## Failure rate from a capacitor array stopped at the tenth breakdown: do the survivors count?

**Question**

I have a model array of 200 nominally identical HfO₂ capacitors, all put under the same constant voltage at time zero. I decided beforehand to stop at the tenth breakdown. A broken capacitor is disconnected and not replaced, and the others stay under full stress. The breakdown times, in seconds, were

31, 94, 120, 217, 252, 389, 446, 473, 618, 705.

I take the lifetimes to be independent and exponential, with one constant failure rate $\lambda$ at this stress.

1. What are the two-sided 95 % confidence limits on $\lambda$, with equal tails?
2. With 95 % confidence, what is the least time by which a fraction of 1 % of such capacitors fails at this stress?
3. I was told to use a chi-square law with twice the number of *failures* as its degrees of freedom. Why not twice the number of devices, and what did the other 190 capacitors buy me?

---

**Answer**

The survivors count through the time they spent under stress. The degrees of freedom count failures, because the test consists of $r$ independent exponential waiting times, one for each failure.

### Setting up the total time on test

Let $n$ be the number of devices, $r$ the preset number of failures, and $t_1<t_2<\dots<t_r$ the ordered failure times. A device that fails at $t_i$ contributes the density $\lambda e^{-\lambda t_i}$. Each of the $n-r$ survivors contributes the probability $e^{-\lambda t_r}$ of lasting until the stop. The ordered failures can be assigned to devices in $n!/(n-r)!$ ways, so the joint density is

$$
f(t_1,\dots,t_r)=\frac{n!}{(n-r)!}\,\lambda^r e^{-\lambda T},\qquad
T=\sum_{i=1}^{r}t_i+(n-r)\,t_r .
$$

$T$ is the total time on test: the stress time summed over all devices, failed or not. It has the unit of time, so $\lambda T$ is a pure number. Setting the derivative of $\ln f$ with respect to $\lambda$ to zero gives $r/\lambda-T=0$, hence the maximum-likelihood estimate $\hat\lambda=r/T$.

### Why there are $2r$ degrees of freedom

Put $t_0=0$ and define the stress time accumulated by the array between successive failures,

$$
D_i=(n-i+1)(t_i-t_{i-1}),\qquad i=1,\dots,r .
$$

In the sum of the $D_i$, each $t_i$ with $i<r$ has the coefficient $(n-i+1)-(n-i)=1$, and $t_r$ has the coefficient $n-r+1$. Therefore $\sum_i D_i=T$.

The matrix $\partial D_i/\partial t_j$ is triangular with diagonal entries $n-i+1$, so its determinant is $n!/(n-r)!$. Dividing $f$ by it gives the density of the new variables,

$$
g(D_1,\dots,D_r)=\prod_{i=1}^{r}\lambda e^{-\lambda D_i},\qquad D_i>0 .
$$

The $D_i$ are thus independent exponential variables with the same rate $\lambda$, and $n$ has dropped out. Their sum has the density

$$
g_r(T)=\frac{\lambda^r T^{r-1}e^{-\lambda T}}{(r-1)!}.
$$

This holds for $r=1$, and adding one more exponential variable takes $r$ to $r+1$:

$$
\int_0^T \frac{\lambda^r u^{r-1}e^{-\lambda u}}{(r-1)!}\,\lambda e^{-\lambda(T-u)}\,du=\frac{\lambda^{r+1}T^{r}e^{-\lambda T}}{r!}.
$$

Now let $X=2\lambda T$. With $dT=dX/(2\lambda)$ its density becomes

$$
\frac{x^{r-1}e^{-x/2}}{2^r\,(r-1)!},
$$

which is the chi-square density with $2r$ degrees of freedom. Repeated integration by parts gives its distribution function:

$$
P(X\le x)=1-e^{-x/2}\sum_{k=0}^{r-1}\frac{(x/2)^k}{k!}.
$$

### From the law to the limits

Let $q_p$ be the value below which $X$ falls with probability $p$, and let $1-\alpha$ be the confidence level. For every $\lambda>0$,

$$
P\left(q_{\alpha/2}\le 2\lambda T\le q_{1-\alpha/2}\right)=1-\alpha .
$$

Dividing the inequalities by the positive quantity $2T$ gives

$$
\boxed{\;\lambda_L=\frac{q_{\alpha/2}}{2T},\qquad \lambda_U=\frac{q_{1-\alpha/2}}{2T}\;}
$$

The coverage is exactly $1-\alpha$ under the stated premises; no large-sample approximation entered. The probability refers to repetitions of the test: $\lambda$ is fixed, and the interval varies with $T$.

### 1. Limits on the rate

The total time on test has two parts:

- failed devices: 3345 s
- survivors: 190 × 705 s = 133950 s

Together, $T$ = 137295 s. The estimate is $\hat\lambda$ = 10 / (137295 s) = 7.28 × 10⁻⁵ s⁻¹.

Here $\alpha$ = 0.05 and $2r$ = 20. Solving the distribution function for its argument gives $q_{\alpha/2}$ = 9.591 and $q_{1-\alpha/2}$ = 34.17. Hence

- $\lambda_L$ = 9.591 / (2 × 137295 s) = **3.49 × 10⁻⁵ s⁻¹**
- $\lambda_U$ = 34.17 / (2 × 137295 s) = **1.24 × 10⁻⁴ s⁻¹**

### 2. A lower bound on the early-failure time

The fraction failed by time $t$ is $1-e^{-\lambda t}$. It reaches $p$ at

$$
t_p=\frac{-\ln(1-p)}{\lambda}.
$$

This time falls as $\lambda$ rises, so a lower bound on $t_p$ needs an upper bound on $\lambda$. The question has one side, so the whole of $\alpha$ goes into one tail: $\lambda\le q_{1-\alpha}/(2T)$ with confidence $1-\alpha$. Thus

$$
t_p\ge\frac{-2T\ln(1-p)}{q_{1-\alpha}} .
$$

With $q_{1-\alpha}$ = 31.41, the rate bound is 1.14 × 10⁻⁴ s⁻¹. For $p$ = 0.01, the time bound is **87.9 s**. It applies at the stress voltage of the test, since no law for the voltage dependence has been used.

### 3. What the survivors bought

The ratio $\lambda_U/\lambda_L=q_{1-\alpha/2}/q_{\alpha/2}$ = 3.56 depends on $r$ and $\alpha$ but not on $n$. At fixed $r$, extra devices do not narrow the interval in this relative sense. They shorten the test. Since $D_i$ has the mean $1/\lambda$, the mean gap $t_i-t_{i-1}$ is $1/[(n-i+1)\lambda]$, and the mean duration is

$$
\langle t_r\rangle=\frac{1}{\lambda}\sum_{i=1}^{r}\frac{1}{n-i+1}.
$$

If the rate equals $\hat\lambda$, this is 702 s for 200 devices. With an array of 10 devices run until all have failed, it would be 4.02 × 10⁴ s, for the same ratio of limits.

The number of devices $n$ is varied in the plot of the mean duration $\langle t_r\rangle$, with the preset number of failures held at $r$ = 10 and the rate at $\hat\lambda$ = 7.28 × 10⁻⁵ s⁻¹. The duration drops most steeply where $n$ is only slightly above $r$, and for large arrays it falls nearly as $1/n$. The vertical line marks the array of 200 devices.

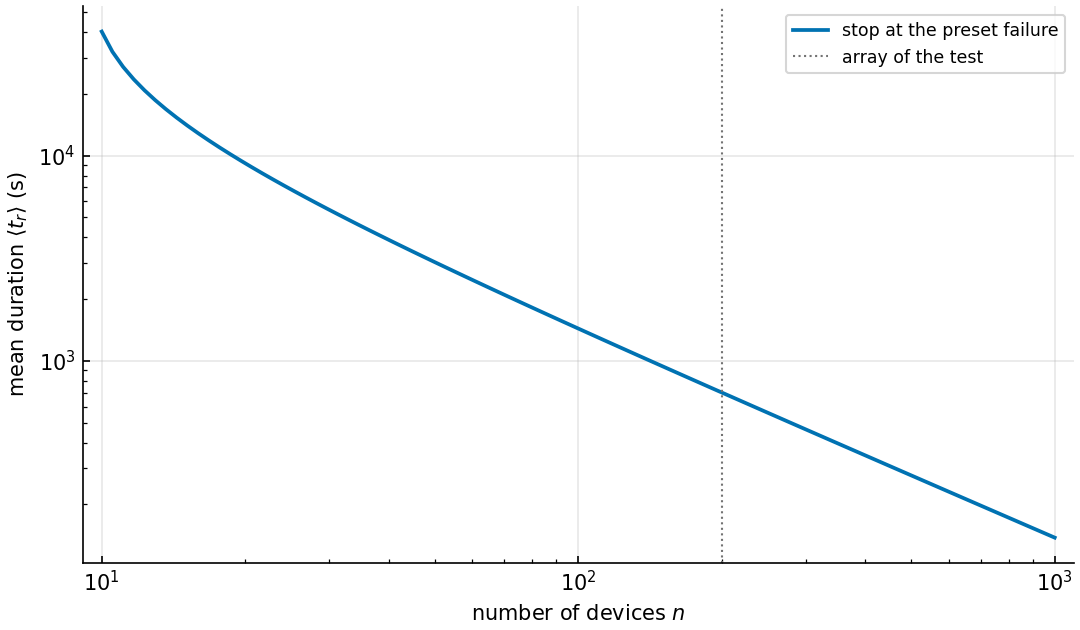

The survivors must stay in $T$, where they supply 97.6 % of the stress time. Leaving them out would multiply the estimated rate by 41.0.